# O/F flux ratio at the floor of a tungsten recess

## Problem

A tungsten plug is recessed in an SF₆–O₂ plasma. The tungsten surface is the floor of a cylindrical hole of diameter $d$ = 50 nm, at depth $L$ = 400 nm below the opening. The fluxes entering the opening are

- F atoms: $\Gamma_F^0$ = 10¹⁸ cm⁻² s⁻¹
- O atoms: $\Gamma_O^0$ = 2 × 10¹⁷ cm⁻² s⁻¹

Model premises:

- Steady molecular flow; inert walls; no sources of atoms inside the hole.
- An atom entering the opening reaches the floor with probability $K$. An atom re-emitted by the floor escapes with the same probability $K$, and otherwise returns to the floor.
- Assumed transmission law for both species: $K = 1/(1+x)$, with $x = 3L/(4d)$.
- Assumed reaction probabilities per floor impact: $S_F$ = 0.3, $S_O$ = 0.05.

Find:

1. the floor fluxes and their O/F ratio;
2. the ratio of O to F atoms reacting at the floor;
3. the depth at which the O/F flux ratio at the floor reaches 0.6.

## Solution

**Floor flux.** Impacts come from direct arrivals and from unreacted atoms that return:

$$\Gamma = K\Gamma^0 + (1-K)(1-S)\Gamma .$$

Since $1-(1-K)(1-S) = K+S-KS$,

$$\frac{\Gamma}{\Gamma^0} = \frac{K}{K+S-KS} = \frac{1}{1+Sx},$$

where the last step uses $1/K - 1 = x$.

**Ratio.** Let $r=\Gamma_O/\Gamma_F$ at the floor and $r_0=\Gamma_O^0/\Gamma_F^0$ at the opening. Division gives

$$\frac{r}{r_0} = \frac{K+S_F-KS_F}{K+S_O-KS_O} = \frac{1+S_Fx}{1+S_Ox}.$$

Its slope is

$$\frac{d}{dx}\frac{r}{r_0} = \frac{S_F-S_O}{(1+S_Ox)^2}.$$

For $S_O<S_F$ the ratio therefore rises with depth, towards $S_F/S_O$ as $K\to0$.

**1. Fluxes.** The lengths cancel in $x$:

- $x$ = 3(400 nm)/(4 × 50 nm) = 6, so $K$ = 0.143
- $\Gamma_F = \Gamma_F^0/(1+S_Fx)$ = 3.57 × 10¹⁷ cm⁻² s⁻¹
- $\Gamma_O = \Gamma_O^0/(1+S_Ox)$ = 1.54 × 10¹⁷ cm⁻² s⁻¹

The O/F ratio goes from $r_0$ = 0.200 at the opening to $r$ = 0.431 at the floor, a factor of 2.15.

**2. Reacting atoms.** The reacting fluxes are $S_F\Gamma_F$ = 1.07 × 10¹⁷ cm⁻² s⁻¹ and $S_O\Gamma_O$ = 7.69 × 10¹⁵ cm⁻² s⁻¹. Their O/F ratio is

$$u = \frac{S_O}{S_F}\,r,$$

here 0.0718. As $K\to0$, $r\to r_0S_F/S_O$, so $u\to r_0$: the reacting atoms take on the O/F ratio of the opening.

**3. Depth for the target ratio.** Set $r=r_t$ and solve for $x$:

$$x_t = \frac{r_t-r_0}{r_0S_F-r_tS_O},\qquad L_t=\frac{4d}{3}x_t .$$

For $r_t>r_0$ a positive solution requires $r_t<r_0S_F/S_O$. The bound is 1.20, and the target 0.6 lies below it. Then $x_t$ = 13.3 and

$L_t$ = (4/3)(50 nm)(13.3) = **889 nm**.

In this model, oxygen gains on fluorine at the floor as the recess deepens, because fluorine has the larger reaction probability and is depleted more strongly.

The flux ratio $r$ climbs more and more slowly with depth, crossing the target 0.6 at $L_t$ = 889 nm. It is plotted against $L$ together with the ratio $u$ of reacting atoms, for fixed $d$ = 50 nm, $r_0$ = 0.200, $S_F$ = 0.3 and $S_O$ = 0.05. The curve of $u$ also rises, but stays far below that of $r$, since only the fraction $S_O/S_F$ of the flux ratio carries over to the reacting atoms.

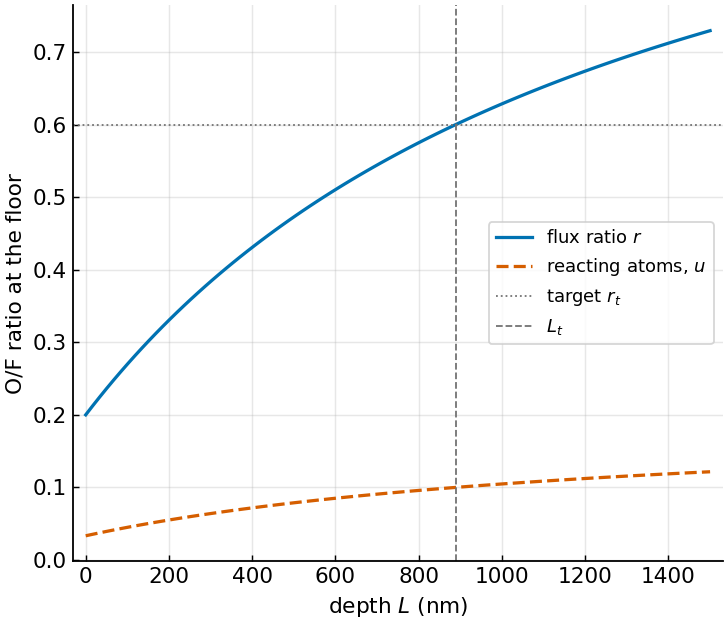

